# Maximum creep rate in the Alexander–Haasen model

## 1. Premises

A crystal deforms on one slip system at constant temperature $T$ and constant resolved shear stress $\tau>0$. Its state is one uniform dislocation density $\rho$. All dislocations are mobile and have a Burgers vector of length $b$. The model consists of four laws.

- Orowan's relation for the plastic shear rate: $\dot\gamma=\rho b v$.
- Taylor back stress: the effective stress is $\tau_e=\tau-A\sqrt\rho$.
- Glide velocity: $v=B\tau_e^{\,m}e^{-U/kT}$ for $\tau_e>0$, and $v=0$ otherwise. Here $m>0$, $U$ is the activation energy and $k$ is Boltzmann's constant.
- Multiplication without recovery: $\dot\rho=K\tau_e\,\rho v$.

The positive constants $A$, $B$, $K$ and $U$ are taken to be independent of $\rho$, $\tau$ and $T$. For $\tau_e>0$ the first three laws give

$$\dot\gamma=\rho\,bB\,(\tau-A\sqrt\rho)^m\,e^{-U/kT}.\tag{1}$$

A rise in $\rho$ adds carriers of strain and slows each of them. Glide stops at the density $\rho_\infty=(\tau/A)^2$. The rate also vanishes at $\rho=0$, so we take an initial density with $0<\rho_0<\rho_\infty$.

## 2. Reduction to one variable

Let $x$ be the fraction of the applied stress taken up by the back stress, and $v_\tau$ the velocity without back stress:

$$x=\frac{A\sqrt\rho}{\tau}=\sqrt{\frac{\rho}{\rho_\infty}},\qquad v_\tau=B\tau^m e^{-U/kT}.$$

Define a rate scale, a time scale and a reduced time:

$$\Gamma=\rho_\infty b\,v_\tau=\frac{bB}{A^2}\,\tau^{m+2}e^{-U/kT},\qquad t_0=\frac{2}{K\tau v_\tau},\qquad s=\frac{t}{t_0}.$$

With $\tau_e=\tau(1-x)$ and $\dot x/x=\dot\rho/(2\rho)$, the model becomes

$$\dot\gamma=\Gamma\,x^2(1-x)^m,\qquad \frac{dx}{ds}=x(1-x)^{m+1}.\tag{2}$$

The right side of the second equation is positive for $0<x<1$ and vanishes at $x=1$. Hence $x$ rises monotonically from $x_0=\sqrt{\rho_0/\rho_\infty}$ towards 1.

Dividing $\dot\gamma$ by $\dot x$ eliminates $m$ and gives $d\gamma/dx=\gamma_c\,x/(1-x)$. With $\gamma=0$ at $t=0$,

$$\gamma=\gamma_c\left[\ln\frac{1-x_0}{1-x}-(x-x_0)\right],\qquad \gamma_c=\Gamma t_0=\frac{2b\tau}{KA^2}.\tag{3}$$

## 3. Smallest model: one density, linear glide

Assume $m=1$. Introduce the ratio of back stress to effective stress, $y=x/(1-x)$, with initial value $y_0$. Since $dy/dx=(1-x)^{-2}$, equation (2) gives

$$\frac{dy}{ds}=x=\frac{y}{1+y}.$$

Separate the variables and integrate:

$$\ln y+y=\ln y_0+y_0+s.\tag{4}$$

Exponentiate, and use the principal branch of the Lambert function, defined by $W(z)e^{W(z)}=z$. The solution in closed form is

$$y(s)=W\!\left(y_0e^{y_0+s}\right),\qquad \dot\gamma=\Gamma\,\frac{y^2}{(1+y)^3}.\tag{5}$$

The initial density enters (5) through the sum $s+\ln y_0+y_0$. A change of $\rho_0$ therefore shifts the curve $\dot\gamma(t)$ along the time axis and leaves its shape and height unchanged.

**Height of the peak.** The derivative

$$\frac{d}{dy}\frac{y^2}{(1+y)^3}=\frac{y\,(2-y)}{(1+y)^4}$$

changes from positive to negative at $y=2$, that is at $x=2/3$. Marking values at the peak by a star,

$$\sqrt{\rho_*}=\frac{2\tau}{3A},\qquad \dot\gamma_{\max}=\frac{4}{27}\,\Gamma=\frac{4}{27}\,\frac{bB}{A^2}\,\tau^3e^{-U/kT}.\tag{6}$$

For $\rho_0<\rho_*$ the creep curve $\gamma(t)$ is S-shaped, and (6) is its slope at the inflection point. The strain $\gamma_*$ there follows from (3) with $x=2/3$.

**Time of the peak.** Setting $y=2$ in (4) gives

$$t_*=t_0\left(\ln\frac{2}{y_0}+2-y_0\right).\tag{7}$$

As $x_0\to0$, the sum $t_*/t_0+\ln x_0$ tends to $2+\ln2$. In this limit each tenfold reduction of $\rho_0$ delays the peak by $\tfrac12t_0\ln10$.

**Start beyond the peak.** If $\rho_0>\rho_*$, then $y_0>2$ and (7) is negative. The rate falls from the moment of loading. Its largest value is the initial one, $\Gamma x_0^2(1-x_0)$, which depends on $\rho_0$.

## 4. Numbers: a model germanium bar

The bar is held at 600 °C ($T$ = 873.15 K) under a resolved shear stress $\tau$ = 5 MPa. Slip is assumed on the system $(111)[1\bar10]$, with $A=\alpha Gb$, where $G$ is the shear stiffness of that system and $\alpha$ is a pure number.

An elastic shear $e$ on this system has, in the cubic axes, the nonzero strains $\varepsilon_{11}=-\varepsilon_{22}=2\varepsilon_{13}=-2\varepsilon_{23}=e/\sqrt6$. Its energy density is $Ge^2/2$ with

$$G=\tfrac13\,(C_{11}-C_{12}+C_{44}).$$

The compiled values for Ge are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa (Råsander 2015, temperature not stated). We assume that they apply at the test temperature, so $G$ = 49.3 GPa.

The remaining parameters are assumed, and the results below are those of the model:

- $b$ = 0.4 nm and $\alpha$ = 0.3;
- $m=1$, $B$ = 1000 m/(s MPa) and $U$ = 1.6 eV;
- $K$ = 0.001 m/N.

They give $A$ = 5.92 N/m, $\rho_\infty$ = 7.13 × 10⁷ cm⁻² and $v_\tau$ = 2.91 × 10⁻⁶ m/s. The scales are $\Gamma$ = 8.30 × 10⁻⁴ s⁻¹, $t_0$ = 137 s and $\gamma_c$ = 0.114.

By (6), the peak lies at $\rho_*$ = 3.17 × 10⁷ cm⁻² and has the height $\dot\gamma_{\max}$ = 1.23 × 10⁻⁴ s⁻¹. Equations (3), (5) and (7) give the following for four initial densities.

| $\rho_0$ (cm⁻²) | Initial rate (s⁻¹) | Largest rate (s⁻¹) | Reached at time (s) | Strain at that time |
|---|---|---|---|---|
| 10² | 1.16 × 10⁻⁹ | 1.23 × 10⁻⁴ | 1300 | 0.0493 |
| 10⁴ | 1.15 × 10⁻⁷ | 1.23 × 10⁻⁴ | 977 | 0.0493 |
| 10⁶ | 1.03 × 10⁻⁵ | 1.23 × 10⁻⁴ | 628 | 0.0484 |
| 5 × 10⁷ | 9.47 × 10⁻⁵ | 9.47 × 10⁻⁵ | 0 | 0 |

The first three bars start below $\rho_*$. Their initial rates span a factor of 8830, yet they reach the same maximum at different times. The fourth starts above $\rho_*$, and its largest rate is 0.770 of $\dot\gamma_{\max}$.

The shear rate $\dot\gamma$ from (5) is plotted against time for the four bars, with $m=1$, $\tau$ = 5 MPa and a temperature of 600 °C. The three curves with $\rho_0<\rho_*$ are copies of one another shifted along the time axis: each touches $\dot\gamma_{\max}$ = 1.23 × 10⁻⁴ s⁻¹, and the lower the initial density, the later it does so. The fourth curve starts beyond the peak and only falls.

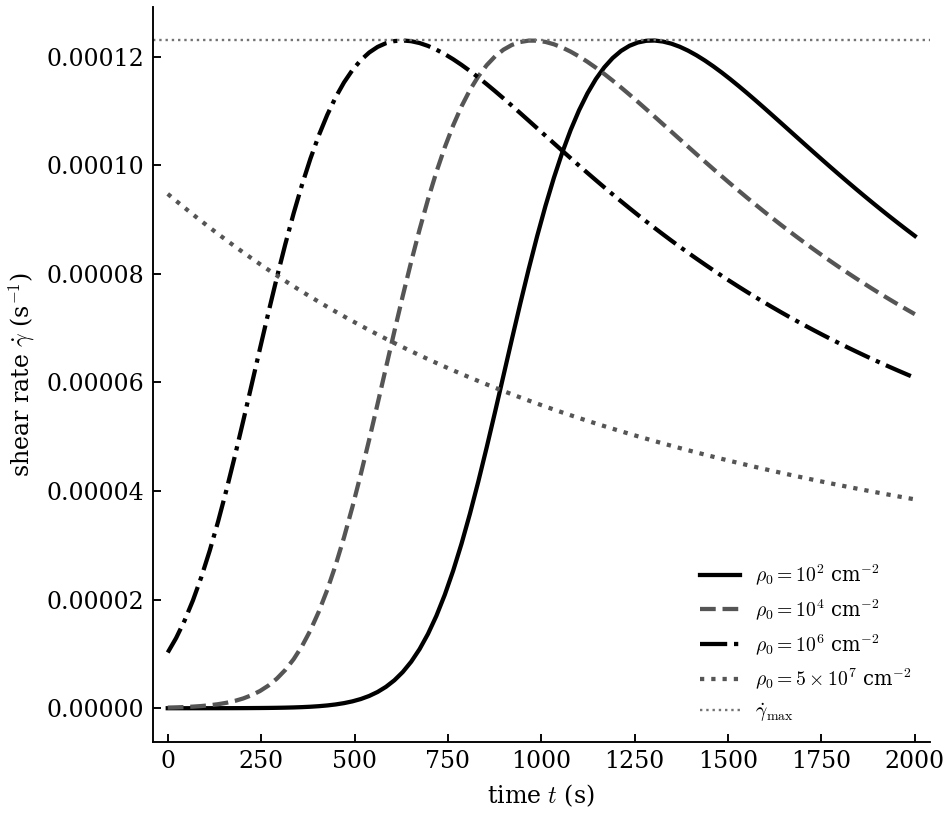

## 5. Comparison with the general statement

For any $m>0$, differentiate the rate in (2):

$$\frac{d}{dx}\left[x^2(1-x)^m\right]=x\,(1-x)^{m-1}\left[2-(m+2)x\right].$$

On $0<x<1$ this has one zero, $x_*=2/(m+2)$, where the sign changes from positive to negative. There $1-x_*=m/(m+2)$, so

$$\boxed{\;\sqrt{\rho_*}=\frac{2\tau}{(m+2)A},\qquad \dot\gamma_{\max}=c_m\,\frac{bB}{A^2}\,\tau^{m+2}e^{-U/kT},\qquad c_m=\frac{4\,m^m}{(m+2)^{m+2}}\;}\tag{8}$$

For $0<x_0\le x_*$ the peak is reached at

$$t_*=t_0\int_{x_0}^{x_*}\frac{dx}{x(1-x)^{m+1}}.$$

This time is finite because the integrand is continuous on the interval. Thus, under the premises of Section 1, **(8) is the maximum creep rate for every initial density with $0<\rho_0\le\rho_*$.**

| $m$ | $x_*$ | $\rho_*/\rho_\infty$ | $c_m$ | Factor in $\dot\gamma_{\max}$ on doubling $\tau$ |
|---|---|---|---|---|
| 1 | 2/3 | 4/9 | 0.148 | 8 |
| 3/2 | 4/7 | 16/49 | 0.0916 | 11.3 |
| 2 | 1/2 | 1/4 | 0.0625 | 16 |

The first row reproduces (6). The Lambert form (5) rests on $m=1$, but the following features of the smallest model hold for all $m>0$.

- **Stress exponent.** At the peak the density scales as $\tau^2$. The effective stress is a fixed fraction of $\tau$, so the velocity scales as $\tau^m$. Their product has the exponent $m+2$.
- **Activation energy.** Since $\rho_*$ does not contain $T$, a plot of $\ln\dot\gamma_{\max}$ against $1/kT$ at fixed $\tau$ has the slope $-U$.
- **Independence of $\rho_0$ and $K$.** At fixed $\tau$ and $T$, the rate (1) is a function of $\rho$ alone. Any multiplication law that carries $\rho$ continuously through $\rho_*$ gives the maximum (8). The initial density and the multiplication law set the time and the strain at which it occurs.